# How do I write the Hamiltonian and the atomic occupations in second quantisation when the orbitals overlap?

## Question

I want to describe MgO with atomic orbitals on Mg and O and read off how ionic it is. My orbitals overlap, so their operators obey $\{a_\mu,a^\dagger_\nu\}=S_{\mu\nu}$ instead of $\delta_{\mu\nu}$. My first guesses were $H=\sum h_{\mu\nu}a^\dagger_\mu a_\nu$ and $N=\sum a^\dagger_\mu a_\mu$. But if I take two normalised orbitals with a real overlap $\sigma$ and put one electron into the first, this $N$ has the expectation value $1+\sigma^2$.

What are the correct operators? If the answer involves the non-Hermitian matrix $S^{-1}h$, why are the energies real? And which operator has the Mulliken population as its expectation value?

## Answer

Pair each creation operator with a *dual* annihilation operator, which removes its own orbital from a determinant and ignores the others. The Hamiltonian, the particle number and the populations then follow from the orthonormal formalism by a change of basis.

### 1. Premises and conventions

The spin orbitals $\chi_1,\dots,\chi_m$ are linearly independent and span a space $V$. All many-electron operators act on the fermionic Fock space built on $V$. The scalar product is antilinear in its first argument, $\hat h$ is a Hermitian one-particle operator, and

$$S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle,\qquad h_{\mu\nu}=\langle\chi_\mu|\hat h|\chi_\nu\rangle .$$

Choose any orthonormal basis $\varphi_1,\dots,\varphi_m$ of $V$. Its operators obey $\{c_i,c_j^\dagger\}=\delta_{ij}$ and $\{c_i,c_j\}=0$. With $\tilde h_{ij}=\langle\varphi_i|\hat h|\varphi_j\rangle$, the one-body Hamiltonian and the particle number are

$$H_1=\sum_{ij}\tilde h_{ij}\,c_i^\dagger c_j,\qquad N=\sum_i c_i^\dagger c_i . \tag{1}$$

Expand the overlapping orbitals as $\chi_\mu=\sum_i\varphi_iX_{i\mu}$. Linear independence makes the square matrix $X$ invertible. Inserting the expansion into the definitions of $S$ and $h$ gives

$$S=X^\dagger X,\qquad h=X^\dagger\tilde hX . \tag{2}$$

Thus $S$ is Hermitian and positive definite, and $S^{-1}=X^{-1}(X^\dagger)^{-1}$ exists.

### 2. Why the first guess fails

A creation operator is linear in the orbital it creates, so

$$a^\dagger_\mu=\sum_i c_i^\dagger X_{i\mu},\qquad a_\mu=\sum_i(X^\dagger)_{\mu i}\,c_i . \tag{3}$$

The anticommutators of the $c_i$ then give

$$\{a_\mu,a^\dagger_\nu\}=\sum_i(X^\dagger)_{\mu i}X_{i\nu}=S_{\mu\nu},\qquad\{a_\mu,a_\nu\}=0 .$$

Apply $a_\mu$ to the one-electron state $a_1^\dagger|0\rangle$. The result is $S_{\mu1}|0\rangle$, so $a_\mu$ removes an electron from every orbital that overlaps $\chi_\mu$. For normalised $\chi_1$ this gives $\langle a_\mu^\dagger a_\mu\rangle=|S_{\mu1}|^2$, and the sum over your two orbitals is the $1+\sigma^2$ that you found.

### 3. The dual operators

Look for combinations $b_\mu=\sum_\lambda B_{\mu\lambda}a_\lambda$ with $\{b_\mu,a_\nu^\dagger\}=\delta_{\mu\nu}$. The anticommutator equals $(BS)_{\mu\nu}$, so the unique solution is $B=S^{-1}$:

$$\boxed{\,b_\mu=\sum_\nu(S^{-1})_{\mu\nu}\,a_\nu,\qquad\{b_\mu,a^\dagger_\nu\}=\delta_{\mu\nu}\,} \tag{4}$$

The other anticommutators are $\{b_\mu,b_\nu\}=0$ and $\{b_\mu,b_\nu^\dagger\}=(S^{-1}SS^{-1})_{\mu\nu}=(S^{-1})_{\mu\nu}$. Inverting (4) and taking the adjoint gives

$$a_\mu=\sum_\lambda S_{\mu\lambda}b_\lambda,\qquad a_\mu^\dagger=\sum_\lambda b_\lambda^\dagger S_{\lambda\mu}. \tag{5}$$

The operator $b^\dagger_\mu$ creates the dual orbital $\chi^\mu=\sum_\nu\chi_\nu(S^{-1})_{\nu\mu}$, which satisfies $\langle\chi^\mu|\chi_\nu\rangle=\delta_{\mu\nu}$.

Since $b_\mu|0\rangle=0$, we can anticommute $b_\mu$ through a determinant $a^\dagger_{\nu_1}\cdots a^\dagger_{\nu_p}|0\rangle$ with (4). If $\mu=\nu_j$, the factor $a^\dagger_{\nu_j}$ is removed with the sign $(-1)^{j-1}$. If $\mu$ is not in the list, the result is zero. No overlap integral appears.

To transform (1) we need the $c_i$ in terms of the new operators. In column-vector notation, (2)–(4) give $b=X^{-1}(X^\dagger)^{-1}X^\dagger c=X^{-1}c$. Inverting this and the first relation in (3),

$$c_j=\sum_\nu X_{j\nu}b_\nu,\qquad c_i^\dagger=\sum_\mu a_\mu^\dagger(X^{-1})_{\mu i}. \tag{6}$$

### 4. The Hamiltonian

Insert (6) into (1):

$$H_1=\sum_{\mu\nu}(X^{-1}\tilde hX)_{\mu\nu}\,a_\mu^\dagger b_\nu .$$

By (2), $\tilde hX=(X^\dagger)^{-1}h$. The coefficient matrix is therefore

$$M\equiv X^{-1}\tilde hX=X^{-1}(X^\dagger)^{-1}h=S^{-1}h . \tag{7}$$

The auxiliary basis has dropped out, and

$$\boxed{\,H_1=\sum_{\mu\nu}(S^{-1}h)_{\mu\nu}\,a_\mu^\dagger b_\nu\,} \tag{8}$$

Eliminating $b_\nu$ with (4), or $a^\dagger_\mu$ with (5), gives two equivalent forms:

$$H_1=\sum_{\mu\nu}(S^{-1}hS^{-1})_{\mu\nu}\,a_\mu^\dagger a_\nu=\sum_{\mu\nu}h_{\mu\nu}\,b_\mu^\dagger b_\nu . \tag{9}$$

The last form shows that the operator $H_1$ is Hermitian. It also corrects your guess: the plain matrix elements $h_{\mu\nu}$ belong with the dual operators.

### 5. Why the spectrum is real

The adjoint of $M$ is $M^\dagger=hS^{-1}$. It equals $M$ if and only if $h$ commutes with $S$. A non-Hermitian $M$ is compatible with a Hermitian $H_1$ because the adjoint of $a^\dagger_\mu b_\nu$ is $b_\nu^\dagger a_\mu$, whereas transposing the matrix in (8) pairs it with $a_\nu^\dagger b_\mu$.

By (7), $M$ is similar to the Hermitian matrix $\tilde h$. The spectral theorem gives $\tilde hU=U\varepsilon$, with $U$ unitary and $\varepsilon$ real and diagonal. Define $C=X^{-1}U$. Then $MC=X^{-1}\tilde hU=C\varepsilon$ and $C^\dagger SC=U^\dagger U=1$, that is,

$$hC=SC\varepsilon,\qquad M=C\varepsilon C^{-1},\qquad C^{-1}=C^\dagger S . \tag{10}$$

So $M$ is diagonalisable, and its eigenvalues are the real roots of $\det(h-ES)=0$.

To carry this over to Fock space, define

$$d_i^\dagger=\sum_\mu a_\mu^\dagger C_{\mu i},\qquad d_i=\sum_\mu(C^\dagger)_{i\mu}a_\mu=\sum_\mu(C^{-1})_{i\mu}b_\mu . \tag{11}$$

The last equality uses (5) and (10). These operators are adjoints of each other, and (4) gives $\{d_i,d_j^\dagger\}=(C^{-1}C)_{ij}=\delta_{ij}$. Putting $M=C\varepsilon C^{-1}$ into (8) yields

$$H_1=\sum_i\varepsilon_i\,d_i^\dagger d_i .$$

Every many-electron eigenvalue is a sum of distinct levels $\varepsilon_i$, labelled by the occupied indices $i$, and hence is real.

### 6. Number and population operators

The number operator is the one-body operator built from the identity. Its matrix in the overlapping basis is $S$, so (8) applies with $h$ replaced by $S$:

$$\boxed{\,N=\sum_\mu n_\mu,\qquad n_\mu=a_\mu^\dagger b_\mu\,} \tag{12}$$

From (4) and $(a_\mu^\dagger)^2=0$,

$$n_\mu^2=a_\mu^\dagger(1-a_\mu^\dagger b_\mu)b_\mu=n_\mu .$$

For $\mu\ne\nu$, both factors of $n_\mu$ anticommute with both factors of $n_\nu$, so $[n_\mu,n_\nu]=0$. By section 3, the common eigenstates are the determinants of the $\chi$ orbitals, with eigenvalue 1 if $\chi_\mu$ is present and 0 if it is absent.

On one-electron states, $n_\mu$ acts as $|\chi_\mu\rangle\langle\chi^\mu|$. This projector is Hermitian if and only if $\chi^\mu$ is proportional to $\chi_\mu$, which means that $\chi_\mu$ is orthogonal to all the other basis orbitals. Otherwise it is an oblique projector, and its expectation value need not lie between its eigenvalues. Section 8 gives an explicit case.

For any normalised state, pure or mixed, define the Hermitian density matrix

$$P_{\mu\nu}=\langle b_\nu^\dagger b_\mu\rangle .$$

Suppose the state has occupations $f_i$ in the eigenorbitals, so that $\langle d_i^\dagger d_j\rangle=f_i\delta_{ij}$. Equation (11) gives $b=Cd$, and $P$ takes the form of a sum over orbital coefficients:

$$P_{\mu\nu}=\sum_if_i\,C_{\mu i}C_{\nu i}^*,\qquad PS=CfC^{-1}. \tag{13}$$

Here $f$ is the diagonal matrix of the occupations. For a general state, (5) gives

$$\langle a_\nu^\dagger b_\mu\rangle=\sum_\lambda\langle b_\lambda^\dagger b_\mu\rangle S_{\lambda\nu}=(PS)_{\mu\nu}. \tag{14}$$

The diagonal elements are the populations:

$$\boxed{\,\langle a_\mu^\dagger b_\mu\rangle=(PS)_{\mu\mu},\qquad\langle N\rangle=\operatorname{Tr}(PS)\,} \tag{15}$$

Now compare with Mulliken's definition. For normalised orbitals,

$$\langle N\rangle=\sum_\mu P_{\mu\mu}+\sum_{\mu<\nu}2\operatorname{Re}(P_{\mu\nu}S_{\nu\mu}).$$

The gross population $q_\mu$ is defined as the net population $P_{\mu\mu}$ plus half of each overlap term that involves $\mu$. Hence

$$q_\mu=P_{\mu\mu}+\sum_{\nu\ne\mu}\operatorname{Re}(P_{\mu\nu}S_{\nu\mu})=\operatorname{Re}\,(PS)_{\mu\mu}.$$

When $P$ and $S$ are real, $\langle n_\mu\rangle$ itself is the Mulliken gross population. In the complex case $q_\mu$ is the expectation value of $(n_\mu+n_\mu^\dagger)/2$. The imaginary parts of the $\langle n_\mu\rangle$ add up to zero, because $N$ is Hermitian.

### 7. Changing the basis

Let $\chi'_\nu=\sum_\mu\chi_\mu A_{\mu\nu}$ with $A$ invertible. Then $X'=XA$, so the row of creation operators becomes $a^\dagger A$ and the column of duals becomes $A^{-1}b$. Equations (7) and (14) give

$$M'=A^{-1}MA,\qquad(PS)'=A^{-1}(PS)A . \tag{16}$$

The energies and the total electron number are unchanged. If $A$ is block diagonal with respect to some grouping of the orbitals, each diagonal block of $PS$ undergoes its own similarity transformation and keeps its trace. The population of an atom is therefore unchanged by rescaling its orbitals or mixing them among themselves. Mixing orbitals of different atoms can change it.

For a periodic crystal of $L$ cells, with orbital $\mu$ at position $\mathbf r_\mu$ in the cell $\mathbf R$, take the Bloch sums

$$\chi_{\mu\mathbf k}=L^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot(\mathbf R+\mathbf r_\mu)}\chi_{\mu\mathbf R}.$$

This transformation mixes the translates of each orbital among themselves, so it preserves their summed population. Translation invariance of the crystal makes $S$ and $h$ block diagonal in $\mathbf k$. Take a state that is itself translation invariant, such as a non-degenerate ground state, so that $P$ is block diagonal too. The population per cell of orbital $\mu$ is then the average of $[P(\mathbf k)S(\mathbf k)]_{\mu\mu}$ over $\mathbf k$. For $L\to\infty$ this becomes a Brillouin-zone average, denoted by an overbar.

### 8. A rock-salt model of MgO

Take independent electrons in the following assumed model, with nearest-neighbour distance $\ell$.

- Each Mg carries one normalised $3s$ orbital and each O three orthonormal $2p$ orbitals. The Hamiltonian is independent of spin.
- Mg supplies two electrons and O four. All other electrons belong to inert cores.
- The O level is the zero of energy, and the Mg level lies at $\Delta>0$.
- An Mg orbital and a neighbouring $p$ orbital whose positive lobe points at it have overlap $s>0$ and Hamiltonian element $-t$. Both $s$ and $t$ are real, assumed parameters, with $t$ referred to the chosen zero of energy.
- All other elements between different sites vanish.

The $p_\alpha$ orbitals ($\alpha=x,y,z$) at displacements $\pm\ell$ along the axis $\alpha$ overlap the Mg orbital by $\mp s$. With $\theta_\alpha=k_\alpha\ell$, the Bloch sums give

$$S_{\mathrm{Mg},\alpha}=s\,g_\alpha,\qquad h_{\mathrm{Mg},\alpha}=-t\,g_\alpha,\qquad g_\alpha=-2i\sin\theta_\alpha .$$

Define $\gamma\ge0$ by

$$\gamma^2=\sum_\alpha|g_\alpha|^2=4\sum_\alpha\sin^2\theta_\alpha .$$

Call the Mg Bloch sum $\chi_1$. For $\gamma>0$, form the normalised oxygen combination $\chi_2=\sum_\alpha g_\alpha^*\chi_{\alpha\mathbf k}/\gamma$. The two oxygen combinations orthogonal to $\chi_2$ decouple from $\chi_1$ and form flat bands at zero energy. By section 7, this rotation leaves the Mg population unchanged. With $\sigma=s\gamma$ and $\tau=t\gamma$, the remaining block is

$$S=\begin{pmatrix}1&\sigma\\\sigma&1\end{pmatrix},\qquad h=\begin{pmatrix}\Delta&-\tau\\-\tau&0\end{pmatrix}.$$

Linear independence requires $\sigma<1$ throughout the zone. The maximum of $\gamma$ is $2\sqrt3$, so we require $s<1/(2\sqrt3)$. The matrix in (8) is

$$M=\frac1{1-\sigma^2}\begin{pmatrix}\Delta+\sigma\tau&-\tau\\-\tau-\sigma\Delta&\sigma\tau\end{pmatrix}. \tag{17}$$

It is non-Hermitian wherever $\sigma\ne0$. Its eigenvalues solve $E(E-\Delta)-(\tau+\sigma E)^2=0$:

$$E_\pm=\frac{\Delta+2\sigma\tau\pm D}{2(1-\sigma^2)},\qquad D=\sqrt{\Delta^2+4\tau(\tau+\sigma\Delta)} . \tag{18}$$

They are real, since $D^2=(\Delta+2\sigma\tau)^2+4\tau^2(1-\sigma^2)>0$.

The quadratic has a positive leading coefficient and is non-positive at $E=0$ and at $E=\Delta$. Hence $E_-\le0$ and $E_+\ge\Delta$, with equality at $\mathbf k=0$. The six electrons per cell fill $E_-$ and the two flat bands, and the band gap is $\Delta$.

In the ground state, (13) says that $PS$ has the eigenvectors of $M$, with eigenvalue 1 for $E_-$ and 0 for $E_+$. Therefore

$$PS=\frac{E_+-M}{E_+-E_-}.$$

Inserting (17) and (18), with $E_+-E_-=D/(1-\sigma^2)$, gives

$$(PS)_{11}=\frac12\left(1-\frac\Delta D\right),\qquad(PS)_{12}=\frac\tau D . \tag{19}$$

For $-s\Delta<t<0$ and $\gamma>0$ we have $D<\Delta$, so $(PS)_{11}$ is negative. A Mulliken population therefore cannot in general be read as a probability. From here on take $t>0$, for which $0\le(PS)_{11}<1/2$.

The flat bands have no Mg component. Counting both spins, the Mg population is $q_{\rm Mg}=2\,\overline{(PS)_{11}}$. The Mg charge in units of the elementary charge is $Q=2-q_{\rm Mg}$, so

$$Q=1+J,\qquad J=\overline{(1+\kappa\gamma^2)^{-1/2}},\qquad\kappa=\frac{4t(t+s\Delta)}{\Delta^2}. \tag{20}$$

By (15) the oxygen holds the other $6-q_{\rm Mg}$ electrons and has charge $-Q$.

The cube $|\theta_\alpha|\le\pi$ is a cell of the reciprocal lattice with twice the zone volume, so the three angles can be averaged independently. Use $4\sin^2\theta=2-2\cos2\theta$ and the integral representation of the modified Bessel function $I_0$:

$$\overline{e^{-y\gamma^2}}=e^{-6y}I_0(2y)^3 . \tag{21}$$

Combining this with $x^{-1/2}=(2/\sqrt\pi)\int_0^\infty e^{-xu^2}du$ for $x=1+\kappa\gamma^2$ leaves one integral:

$$J=\frac2{\sqrt\pi}\int_0^\infty e^{-(1+6\kappa)u^2}I_0(2\kappa u^2)^3\,du . \tag{22}$$

To find how $Q$ depends on the basis, subtract from each Mg orbital its projection on the neighbouring oxygen orbitals. In the Bloch basis this is $\chi_1'=\chi_1-\sigma\chi_2$ and $\chi_2'=\chi_2$. The space $V$, the bands and the ground state stay the same. Equations (16) and (19) give

$$(PS)'_{11}=(PS)_{11}-\sigma(PS)_{12}=(PS)_{11}-\frac{st\gamma^2}{D}.$$

The charge in the new basis is thus

$$Q'=Q+\frac{2st}{\Delta}K,\qquad K=\overline{\gamma^2(1+\kappa\gamma^2)^{-1/2}}. \tag{23}$$

Differentiating (21) with respect to $y$, with $I_0'=I_1$, supplies the extra factor $\gamma^2$:

$$K=\frac{12}{\sqrt\pi}\int_0^\infty e^{-(1+6\kappa)u^2}I_0^2\,(I_0-I_1)\,du , \tag{24}$$

where both Bessel functions have the argument $2\kappa u^2$.

### 9. Numerical illustration

Set the model gap equal to the compiled band gap of MgO, $\Delta$ = 7.83 eV (listed by Miglio, 2020). Assume $t$ = 1 eV and $s$ = 0.1, which satisfies the condition for linear independence. The results below rest on these two assumed values and are the model's.

At the zone point $\theta_x=\theta_y=\theta_z=\pi/2$, where $\gamma=2\sqrt3$, equations (17)–(19) give:

| Quantity | Value |
|---|---|
| $M_{11}$ | 10.3 eV |
| $M_{12}$ | −3.94 eV |
| $M_{21}$ | −7.02 eV |
| $M_{22}$ | 1.36 eV |
| $E_-$ | −1.07 eV |
| $E_+$ | 12.7 eV |
| $(PS)_{11}$, per spin | 0.177 |

The two off-diagonal elements differ, and both energies are real.

For the whole zone, $\kappa$ = 0.116, and (22) gives $J$ = 0.776. The Mulliken populations are 0.224 electrons on Mg and 5.776 in the oxygen $2p$ shell. The Mg charge is **$Q$ = 1.78**, and the ionicity, defined as the fraction $Q/2$ of the formal charge, is 0.89.

Equation (24) gives $K$ = 4.49. With the Mg orbitals orthogonalised to oxygen, (23) then gives the larger charge $Q'$ = 1.89 and an ionicity of 0.95. The two charges describe the same ground state with the same bands, and their difference of 0.115 elementary charges comes from the choice of the orbitals that define the operators $a_\mu^\dagger b_\mu$.

The charge $Q$ in the original orbitals is compared below with the charge $Q'$ in the orthogonalised ones as the overlap $s$ varies, with $\Delta$ = 7.83 eV and $t$ = 1 eV held fixed. The two agree at $s=0$, where the bases coincide, but $Q$ falls with increasing overlap while $Q'$ rises towards the formal charge. At each $s$ both describe the same ground state, so even whether overlap makes the model more or less ionic depends on the choice of orbitals.

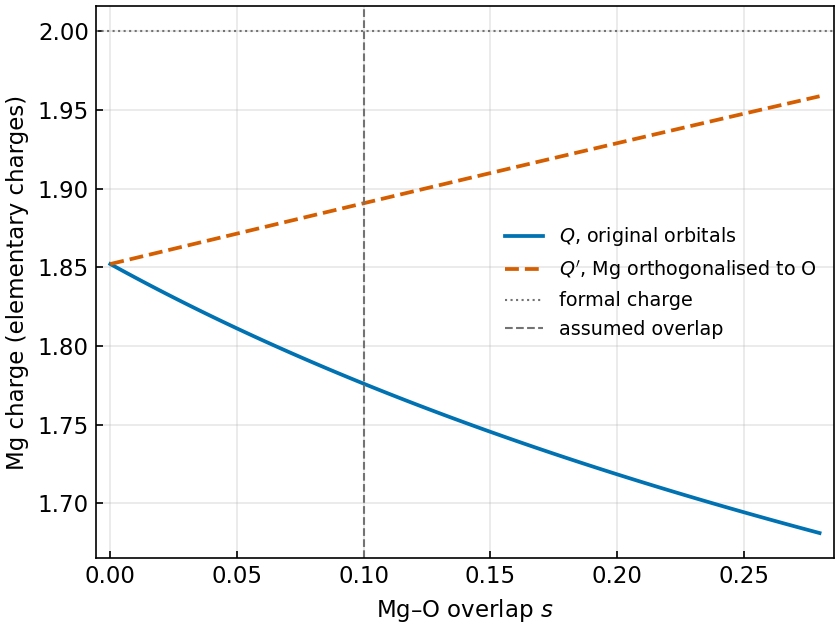

